# Cross section from an ensemble of wave packets

## Premises and theorem

A particle of mass $m$ is scattered elastically by a fixed, spin-independent potential $V(\mathbf r)$. The potential is of short range: every scattering state approaches a freely moving packet in norm as $t\to\pm\infty$, and a unitary operator $S$ maps the incoming packet onto the outgoing one. Momentum states are normalised to $\langle\mathbf p'|\mathbf p\rangle=\delta^3(\mathbf p'-\mathbf p)$, and $E=p^2/2m$, $k=p/\hbar$, $v=p/m$. The amplitude $f(\mathbf p;\mathbf n)$ for scattering from the momentum $\mathbf p$ into the direction $\mathbf n=\mathbf p'/p'$ is defined by

$$\langle\mathbf p'|S|\mathbf p\rangle=\delta^3(\mathbf p'-\mathbf p)+\frac{i}{2\pi\hbar m}\,\delta(E'-E)\,f(\mathbf p;\mathbf n),\tag{1}$$

and it is taken to be bounded on each energy shell. The beam and the detector obey three premises.

1. The packet $\phi(\mathbf p)$ is normalised, and its momenta make angles $\theta\le\theta_0<\pi/2$ with the beam axis. Their component along the axis, $p_\parallel=p\cos\theta$, is therefore positive.
2. The beam consists of translated copies $\phi_{\mathbf b}(\mathbf p)=e^{-i\mathbf b\cdot\mathbf p/\hbar}\phi(\mathbf p)$, which scatter independently. The impact parameters $\mathbf b$ cover the plane perpendicular to the axis uniformly, with $\nu$ packets per unit area.
3. The detector accepts a cone $C$ with its apex at the origin. This cone contains none of the directions of the incident momenta.

If $w(C|\mathbf b)$ is the probability that the packet $\phi_{\mathbf b}$ ends in $C$, the expected count is $\nu\int d^2b\,w(C|\mathbf b)$. The cross section is defined as this count divided by $\nu$:

$$\sigma(C)=\int d^2b\;w(C|\mathbf b).\tag{2}$$

**Theorem.** Under these premises

$$\sigma(C)=\int_C d\Omega_{\mathbf n}\int d^3p\;\frac{p}{p_\parallel}\,|f(\mathbf p;\mathbf n)|^2\,|\phi(\mathbf p)|^2.\tag{3}$$

When the variation of $f$ across the packet and the opening angle $\theta_0$ both tend to zero, (3) tends to $\int_C|f|^2\,d\Omega_{\mathbf n}$, whatever the shape of the packet.

## Problem 1. The probability of ending in a cone

Let $\psi_{\rm out}(\mathbf p)$ be the outgoing packet of a scattering state. Show that the probability of finding the particle inside the spatial cone $C$ tends, as $t\to+\infty$, to

$$w(C)=\int_C d\Omega_{\mathbf n}\int_0^\infty p^2\,dp\;|\psi_{\rm out}(p\mathbf n)|^2.\tag{4}$$

**Solution.** States whose difference vanishes in norm give the same limiting probability for any region, so the scattering state may be replaced by the free outgoing packet. Let $\chi(\mathbf r)$ be the wave function of that packet at $t=0$, with $\psi_{\rm out}(\mathbf p)=(2\pi\hbar)^{-3/2}\int d^3r\,e^{-i\mathbf p\cdot\mathbf r/\hbar}\chi(\mathbf r)$. The free propagator, with the square in its exponent multiplied out, gives

$$\psi(\mathbf r,t)=\Big(\frac{m}{2\pi i\hbar t}\Big)^{3/2}e^{imr^2/2\hbar t}\int d^3r'\,e^{-im\mathbf r\cdot\mathbf r'/\hbar t}\,e^{imr'^2/2\hbar t}\,\chi(\mathbf r').$$

The map from $e^{imr'^2/2\hbar t}\chi$ to $\psi$ is a scaled Fourier transform followed by a phase factor, and it preserves the norm. Replacing $e^{imr'^2/2\hbar t}$ by 1 thus changes $\psi$ by a function of norm $\|(e^{imr'^2/2\hbar t}-1)\chi\|$, which tends to zero by dominated convergence. Hence, in norm,

$$\psi(\mathbf r,t)\simeq\Big(\frac{m}{it}\Big)^{3/2}e^{imr^2/2\hbar t}\,\psi_{\rm out}\Big(\frac{m\mathbf r}{t}\Big).$$

Integrate the squared modulus over $C$ and substitute $\mathbf p=m\mathbf r/t$. The Jacobian cancels the factor $(m/t)^3$, and the scaling maps the cone onto itself. The result is (4).

## Problem 2. The scattered wave of a translated packet

Show that $S\phi_{\mathbf b}=\phi_{\mathbf b}+\psi_{\mathbf b}$, where the scattered wave is a two-dimensional Fourier transform:

$$\psi_{\mathbf b}(p\mathbf n)=\frac{i}{2\pi\hbar}\int d^2p_\perp\;e^{-i\mathbf b\cdot\mathbf p_\perp/\hbar}\,\frac{f(\mathbf p;\mathbf n)\,\phi(\mathbf p)}{p_\parallel}.\tag{5}$$

Here $\mathbf p=(\mathbf p_\perp,p_\parallel)$ with $p_\parallel=\sqrt{p^2-p_\perp^2}$, and the integral covers the disc $p_\perp\le p\sin\theta_0$.

**Solution.** The first term of (1) reproduces $\phi_{\mathbf b}$. In the second term write $d^3p=mp\,dE\,d\Omega_{\mathbf p}$. The delta function makes the incident and final momenta equal in magnitude and leaves an integral over incident directions:

$$\psi_{\mathbf b}(p\mathbf n)=\frac{ip}{2\pi\hbar}\int d\Omega_{\mathbf p}\;f(\mathbf p;\mathbf n)\,e^{-i\mathbf b\cdot\mathbf p/\hbar}\,\phi(\mathbf p).$$

By premise 1 the integrand is confined to the forward hemisphere, which projects one-to-one onto a disc in the transverse plane. The surface element $p^2d\Omega_{\mathbf p}$ has the projection $d^2p_\perp=p^2\cos\theta\,d\Omega_{\mathbf p}$, so that

$$d\Omega_{\mathbf p}=\frac{d^2p_\perp}{p\,p_\parallel}.\tag{6}$$

Since $\mathbf b$ is perpendicular to the axis, $\mathbf b\cdot\mathbf p=\mathbf b\cdot\mathbf p_\perp$. Inserting both relations gives (5).

## Problem 3. The integral over impact parameters

Show that at fixed final momentum

$$\int d^2b\;|\psi_{\mathbf b}(p\mathbf n)|^2=\int d\Omega_{\mathbf p}\;\frac{p}{p_\parallel}\,|f(\mathbf p;\mathbf n)|^2\,|\phi(\mathbf p)|^2,\tag{7}$$

and deduce (3).

**Solution.** The function $f\phi/p_\parallel$ is square-integrable on the disc for almost every $p$, because $f$ is bounded, $\phi$ is normalised and $p_\parallel\ge p\cos\theta_0$. The prefactor $1/(2\pi\hbar)$ in (5) is the one that makes the two-dimensional Fourier transform unitary. Plancherel's theorem therefore gives

$$\int d^2b\;|\psi_{\mathbf b}(p\mathbf n)|^2=\int d^2p_\perp\;\frac{|f|^2|\phi|^2}{p_\parallel^2}.$$

Returning to angles with (6) supplies a factor $p\,p_\parallel$, and (7) follows.

By premise 3, $\phi_{\mathbf b}$ vanishes for every direction in $C$, so there $\psi_{\rm out}=\psi_{\mathbf b}$. Insert (4) into (2). The integrand is non-negative, and Tonelli's theorem allows the integral over $\mathbf b$ to be done first:

$$\sigma(C)=\int_C d\Omega_{\mathbf n}\int_0^\infty p^2\,dp\int d\Omega_{\mathbf p}\;\frac{p}{p_\parallel}\,|f|^2|\phi|^2.$$

With $p^2\,dp\,d\Omega_{\mathbf p}=d^3p$ this is (3).

The phase of $\phi$ has dropped out. A shift of the packet along the axis, or any period of free spreading, changes that phase and leaves $|\phi|^2$ as it is, so neither affects $\sigma(C)$. The factor $p/p_\parallel=1/\cos\theta$ converts one fluence into another: a unit area of the impact plane presents the area $\cos\theta$ to particles arriving at the angle $\theta$, and their number per unit area normal to their own motion is larger by $1/\cos\theta$.

## Problem 4. Narrow packets and mixtures

Write $\langle X\rangle=\int d^3p\,|\phi|^2X$, and let $\sigma_{\mathbf p}(C)=\int_C|f(\mathbf p;\mathbf n)|^2\,d\Omega_{\mathbf n}$. Let $\sigma_0$ be the value of $\sigma_{\mathbf p}(C)$ at a reference momentum in the packet.

(a) If $|\sigma_{\mathbf p}(C)-\sigma_0|\le\eta\,\sigma_0$ wherever $\phi\ne0$, with $\eta<1$, show that

$$(1-\eta)\,\sigma_0\le\sigma(C)\le\frac{1+\eta}{\cos\theta_0}\,\sigma_0.\tag{8}$$

(b) Show that $\eta=0$ does not by itself give $\sigma(C)=\sigma_0$.

(c) Show that a mixture of different packets obeys (3), with $|\phi|^2$ replaced by the momentum distribution of the whole beam.

**Solution.** (a) Exchanging the two integrals in (3) gives

$$\sigma(C)=\Big\langle\frac{\sigma_{\mathbf p}(C)}{\cos\theta}\Big\rangle.\tag{9}$$

The weight $|\phi|^2$ is non-negative and has unit integral, so the average lies between the bounds of the averaged quantity. With $1\le1/\cos\theta\le1/\cos\theta_0$ these are the bounds (8). They contain no property of the packet other than $\eta$ and $\theta_0$, and both tend to $\sigma_0$ as $\eta\to0$ and $\theta_0\to0$. This proves the limit stated in the theorem. For an infinitesimal cone it reads $d\sigma=|f|^2\,d\Omega_{\mathbf n}$.

(b) Take $\eta=0$, and let $|\phi|^2$ be independent of direction for $\theta\le\theta_0$. Then

$$\frac{\sigma(C)}{\sigma_0}=\frac{\int_0^{\theta_0}\tan\theta\,d\theta}{\int_0^{\theta_0}\sin\theta\,d\theta}=\frac{-\ln\cos\theta_0}{1-\cos\theta_0}.$$

For $\theta_0=\pi/3$ the ratio is $2\ln2$ = 1.39.

(c) Let the packets $\phi_j$ occur with probabilities $P_j$, each kind obeying the three premises. Expected counts add, and (3) is linear in $|\phi|^2$. The beam is therefore described by (3) with the weight $\sum_jP_j|\phi_j|^2$. A spread of momenta within each packet and the same spread distributed among different packets give equal cross sections.

## Problem 5. The total cross section of a collimated beam

Let the potential be central, with phase shifts $\delta_l$ and scattering angle $\vartheta$, so that

$$f=\frac1k\sum_{l=0}^\infty(2l+1)\,e^{i\delta_l}\sin\delta_l\,P_l(\cos\vartheta).$$

Define

$$Q(v)=\frac{4\pi}{k^2}\sum_l(2l+1)\sin^2\delta_l,\qquad F(v)=\frac1k\sum_l(2l+1)\,|\sin\delta_l|,$$

and suppose that $\langle F^2\rangle$ is finite. Let $C$ contain all directions more than $\theta_1$ from the axis, where $\theta_0<\theta_1<\pi/2$. Show that as $\theta_1\to0$ at a fixed distribution of speeds $W(v)$,

$$\sigma(C)\to\bar Q=\int_0^\infty W(v)\,Q(v)\,dv.\tag{10}$$

**Solution.** The orthogonality relation $\int P_lP_{l'}\,d\Omega=4\pi\delta_{ll'}/(2l+1)$ shows that $Q$ is the integral of $|f|^2$ over all directions. Since $|P_l|\le1$, also $|f|\le F$. The excluded cone has the solid angle $2\pi(1-\cos\theta_1)$, and therefore

$$Q-2\pi(1-\cos\theta_1)F^2\le\sigma_{\mathbf p}(C)\le Q.$$

Insert this into (9), using $1/\cos\theta\ge1$ for the lower bound and $1/\cos\theta\le1/\cos\theta_0$ for the upper:

$$\langle Q\rangle-2\pi(1-\cos\theta_1)\langle F^2\rangle\le\sigma(C)\le\frac{\langle Q\rangle}{\cos\theta_0}.$$

As $\theta_1\to0$, and with it $\theta_0\to0$, both bounds tend to $\langle Q\rangle$. Premise 3 holds at every stage of this limit. Because $Q$ is a function of the speed, $\langle Q\rangle$ takes the form (10) with

$$W(v)=m\,p^2\int d\Omega_{\mathbf p}\,|\phi(\mathbf p)|^2,\qquad p=mv.$$

Thus $W(v)\,dv$ is the fraction of the incident particles with speeds in $dv$, and $\bar Q$ is the cross section for their removal from the beam.

## Problem 6. Glory oscillations at a sharp speed

A model is defined by three further premises. The potential is $V=4\varepsilon[(r_0/r)^{12}-(r_0/r)^6]$. The phase shifts are the eikonal ones,

$$\delta(\rho)=-\frac1{2\hbar v}\int_{-\infty}^{\infty}V\big(\sqrt{\rho^2+z^2}\big)\,dz,\qquad\rho=\frac{l+\frac12}{k}.$$

The sums over $l$ are replaced by integrals over $\rho$ from 0 to $\infty$.

Show that $2\delta$ has a maximum $\Phi=v_*/v$ at $\rho=\rho_g$, where

$$\rho_g=\Big(\frac{231}{160}\Big)^{1/6}r_0,\qquad v_*=\frac{9\pi}{11}\Big(\frac{r_0}{\rho_g}\Big)^5\frac{\varepsilon r_0}{\hbar}.\tag{11}$$

Show also that the two leading terms of $Q$ for $\Phi\to\infty$ are a smooth part $Q_s$ and a glory oscillation $Q_g$:

$$Q_s=2\pi\rho_g^2\,\Gamma\big(\tfrac35\big)\cos\frac\pi5\,\Big(\frac{11\Phi}{6}\Big)^{2/5},\qquad Q_g=-4\pi\rho_g^2\sqrt{\frac{2\pi}{55\,\Phi}}\,\cos\Big(\Phi-\frac\pi4\Big).\tag{12}$$

**Solution.** The substitution $z=\rho\tan\xi$ gives $\int r^{-6}dz=3\pi/(8\rho^5)$ and $\int r^{-12}dz=63\pi/(256\rho^{11})$. Hence

$$2\delta=\frac{\varepsilon r_0}{\hbar v}\left[\frac{3\pi}{2}\Big(\frac{r_0}{\rho}\Big)^5-\frac{63\pi}{64}\Big(\frac{r_0}{\rho}\Big)^{11}\right].$$

The derivative with respect to $\rho$ vanishes at $(\rho/r_0)^6=231/160$. There the second term in the bracket is $5/11$ of the first, which gives (11). The semiclassical deflection angle $2\,d\delta/dl$ is zero at this point, the condition that defines a forward glory. In the variable $y=\rho_g/\rho$,

$$2\delta=\Phi\,g(y),\qquad g(y)=\frac{11y^5-5y^{11}}{6},$$

with $g(1)=1$, $g'(1)=0$ and $g''(1)=-55$. Replacing $\sum_l(2l+1)$ by $2k^2\int\rho\,d\rho$ gives

$$Q=8\pi\int_0^\infty\rho\,\sin^2\delta\;d\rho=4\pi\rho_g^2\int_0^\infty\frac{1-\cos[\Phi g(y)]}{y^3}\,dy.\tag{13}$$

For large $\Phi$ the method of stationary phase selects the two places where $g'$ vanishes, the end point $y=0$ and the maximum $y=1$.

Near the end point $\Phi g\simeq ay^5$ with $a=11\Phi/6$. The substitution $x=ay^5$ and one integration by parts give

$$\int_0^\infty\frac{1-\cos ay^5}{y^3}\,dy=\frac{a^{2/5}}{2}\int_0^\infty x^{-2/5}\sin x\,dx=\frac{a^{2/5}}{2}\,\Gamma\big(\tfrac35\big)\cos\frac\pi5,$$

which yields $Q_s$. This contribution comes from $y\sim\Phi^{-1/5}$, where the term in $y^{11}$ alters the phase by an amount of order $\Phi^{-6/5}$. The resulting correction to $Q$ is of order $\Phi^{2/5-6/5}=\Phi^{-4/5}$, and it falls faster than the amplitude of $Q_g$.

Near the maximum $g\simeq1-\tfrac{55}{2}(y-1)^2$ and $y^{-3}\simeq1$. The Fresnel integral is

$$\int_{-\infty}^{\infty}e^{i\Phi[1-55(y-1)^2/2]}\,dy=\sqrt{\frac{2\pi}{55\,\Phi}}\;e^{i(\Phi-\pi/4)}.$$

Its real part enters (13) with a minus sign and yields $Q_g$. The crests of the oscillation, defined by $\cos(\Phi-\pi/4)=-1$, lie at

$$\Phi_N=2\pi\big(N-\tfrac38\big),\qquad N=1,2,\dots\tag{14}$$

## Problem 7. A potassium beam with a spread of speeds

Potassium atoms of mass 38.96 amu form a beam collimated as in Problem 5. Their mean speed is $\bar v$, and the standard deviation of the speed is the fraction $s$ of the mean, with $s$ = 10 percent. The target is the fixed centre of Problem 6, with the assumed parameters $\varepsilon$ = 10 meV and $r_0$ = 0.5 nm, so the numerical results are those of this model. The shape of $W$ is also assumed: $v=(\alpha-1)\bar v/u$, where $u$ has the gamma density $u^{\alpha-1}e^{-u}/\Gamma(\alpha)$ and $\alpha=2+1/s^2$.

Put $\Phi_0=v_*/\bar v$ and $\tau=\Phi_0/(\alpha-1)$. Show that, with $Q$ replaced by $Q_s+Q_g$,

$$\bar Q=G_{2/5}\,Q_s(\Phi_0)-4\pi\rho_g^2\sqrt{\frac{2\pi}{55\,\Phi_0}}\;D\,\cos\Big[\big(\alpha-\tfrac12\big)\arctan\tau-\frac\pi4\Big],\tag{15}$$

where

$$D=G_{-1/2}\,(1+\tau^2)^{-(\alpha-1/2)/2},\qquad G_\mu=\frac{\Gamma(\alpha+\mu)}{\Gamma(\alpha)\,(\alpha-1)^\mu}.\tag{16}$$

Evaluate the result for mean speeds at the crests $N=2$ to $5$, and find where the oscillation keeps half of its amplitude.

**Solution.** The gamma integral gives $\langle u^\mu\rangle=\Gamma(\alpha+\mu)/\Gamma(\alpha)$. The cases $\mu=-1$ and $\mu=-2$ show that $\langle v\rangle=\bar v$ and $\langle v^2\rangle=\bar v^2(\alpha-1)/(\alpha-2)$. The relative variance is thus $1/(\alpha-2)=s^2$, as required, and here $\alpha$ = 102.

In the model $F=2k\int\rho\,|\sin\delta|\,d\rho$. Applying $|\sin\delta|\le\min(1,|\delta|)$ to the two powers in $\delta$ bounds $F$ by a sum of terms proportional to $v^{3/5}$ and $v^{9/11}$. Since $\langle v^2\rangle$ is finite, so is $\langle F^2\rangle$, and (10) applies.

The glory phase is $\Phi=\tau u$. For real $\lambda$ the same gamma integral gives

$$\langle\Phi^\mu e^{i\lambda\Phi}\rangle=\frac{\tau^\mu}{\Gamma(\alpha)}\int_0^\infty u^{\alpha+\mu-1}e^{-(1-i\lambda\tau)u}\,du=G_\mu\,\Phi_0^\mu\,(1-i\lambda\tau)^{-(\alpha+\mu)}.$$

The choice $\mu=2/5$, $\lambda=0$ averages $Q_s$. The choice $\mu=-1/2$, $\lambda=1$, together with $1-i\tau=\sqrt{1+\tau^2}\,e^{-i\arctan\tau}$, averages $Q_g$. Their sum is (15), and $D$ is the factor by which the spread multiplies the glory amplitude.

The choice $\mu=0$, $\lambda=g(y)$ averages (13) itself, without the expansion for large $\Phi$:

$$\bar Q=4\pi\rho_g^2\int_0^\infty\left[1-\frac{\cos(\alpha\arctan\tau g)}{(1+\tau^2g^2)^{\alpha/2}}\right]\frac{dy}{y^3}.\tag{17}$$

If $s\to0$ at fixed $s\Phi_0$, then $G_\mu\to1$ and $\alpha\tau^2\to s^2\Phi_0^2$, so that

$$D\to e^{-s^2\Phi_0^2/2}.\tag{18}$$

The oscillation therefore keeps its sharp-speed amplitude when the spread $s\Phi_0$ of the glory phase is small. For large $\Phi_0$ this is a stronger condition than $s\ll1$.

The assumed parameters give $\rho_g$ = 0.532 nm and $v_*$ = 14.4 km/s. Setting $\Phi_0=\Phi_N$ from (14) gives the following speeds, energies and damping factors.

| $N$ | $\Phi_0$ | $\bar v$ (km/s) | $m\bar v^2/2$ (meV) | $D$ from (16) | Limit (18) |
|---|---|---|---|---|---|
| 2 | 10.2 | 1.41 | 400 | 0.596 | 0.594 |
| 3 | 16.5 | 0.872 | 153 | 0.263 | 0.257 |
| 4 | 22.8 | 0.631 | 80.5 | 0.0806 | 0.0747 |
| 5 | 29.1 | 0.495 | 49.4 | 0.0176 | 0.0147 |

The corresponding cross sections, in nm², are:

| $N$ | $Q_s$ at $\bar v$ | $Q_s+Q_g$ at $\bar v$ | $\bar Q$ from (15) | $\bar Q$ from (17) |
|---|---|---|---|---|
| 2 | 6.904 | 7.280 | 7.147 | 7.135 |
| 3 | 8.364 | 8.659 | 8.465 | 8.458 |
| 4 | 9.517 | 9.768 | 9.563 | 9.558 |
| 5 | 10.491 | 10.713 | 10.523 | 10.519 |

The largest difference between the closed form (15) and the numerical integral (17) at these four speeds is 0.17 percent.

The spread raises the smooth part by the factor $G_{2/5}$, an increase of 0.28 percent at every mean speed. Its effect on the oscillation grows as the beam is slowed. At the crest $N=3$ the glory amplitude falls from 3.5 to 0.93 percent of the smooth part, and at $N=5$ it falls from 2.1 to 0.037 percent.

By (16), $D$ decreases monotonically with $\tau$ and equals $1/2$ at

$$\tau^2=(2G_{-1/2})^{2/(\alpha-1/2)}-1,$$

which corresponds to $\bar v$ = 1.22 km/s. This speed lies between the crests $N=2$ and $N=3$, so every crest with $N\ge3$ keeps less than half of its amplitude. In the limit (18) half of the amplitude survives when $s=\sqrt{2\ln2}/\Phi_0$. To keep half of it at the crest $N=5$, the spread of the potassium beam must be reduced from 10 to 4.1 percent.

The glory oscillation dies out toward low speeds when the spread is 10 percent, whereas a spread of 4.1 percent leaves half of its amplitude at the crest $N=5$. The figure shows $\bar Q$ from (15) for these two spreads and the sharp-speed result $Q_s+Q_g$ against the mean speed, each divided by the smooth part $Q_s(\Phi_0)$, for $\varepsilon$ = 10 meV and $r_0$ = 0.5 nm.

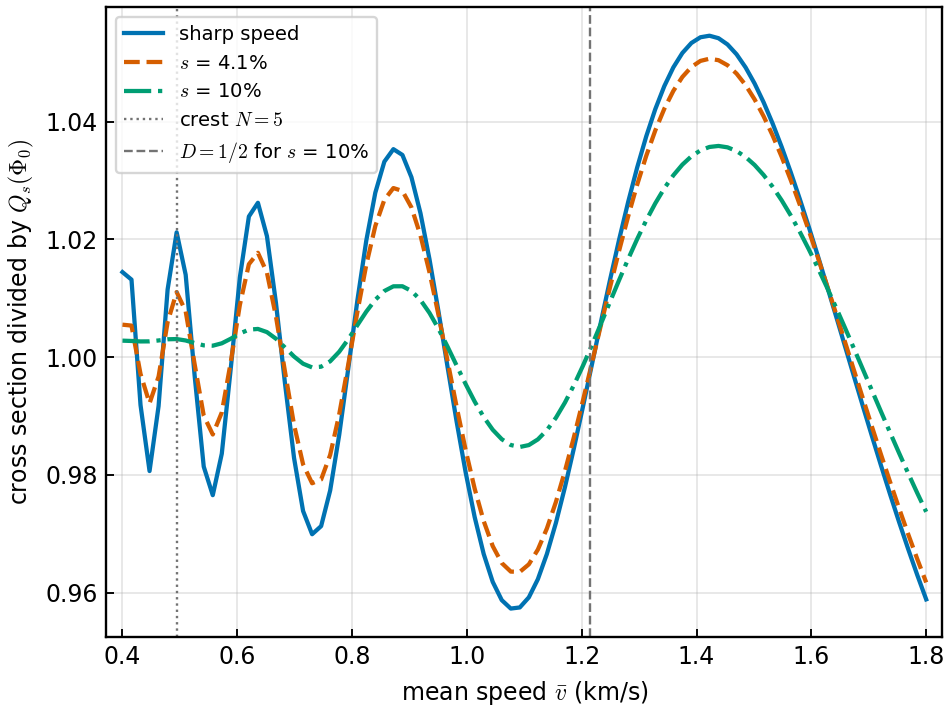

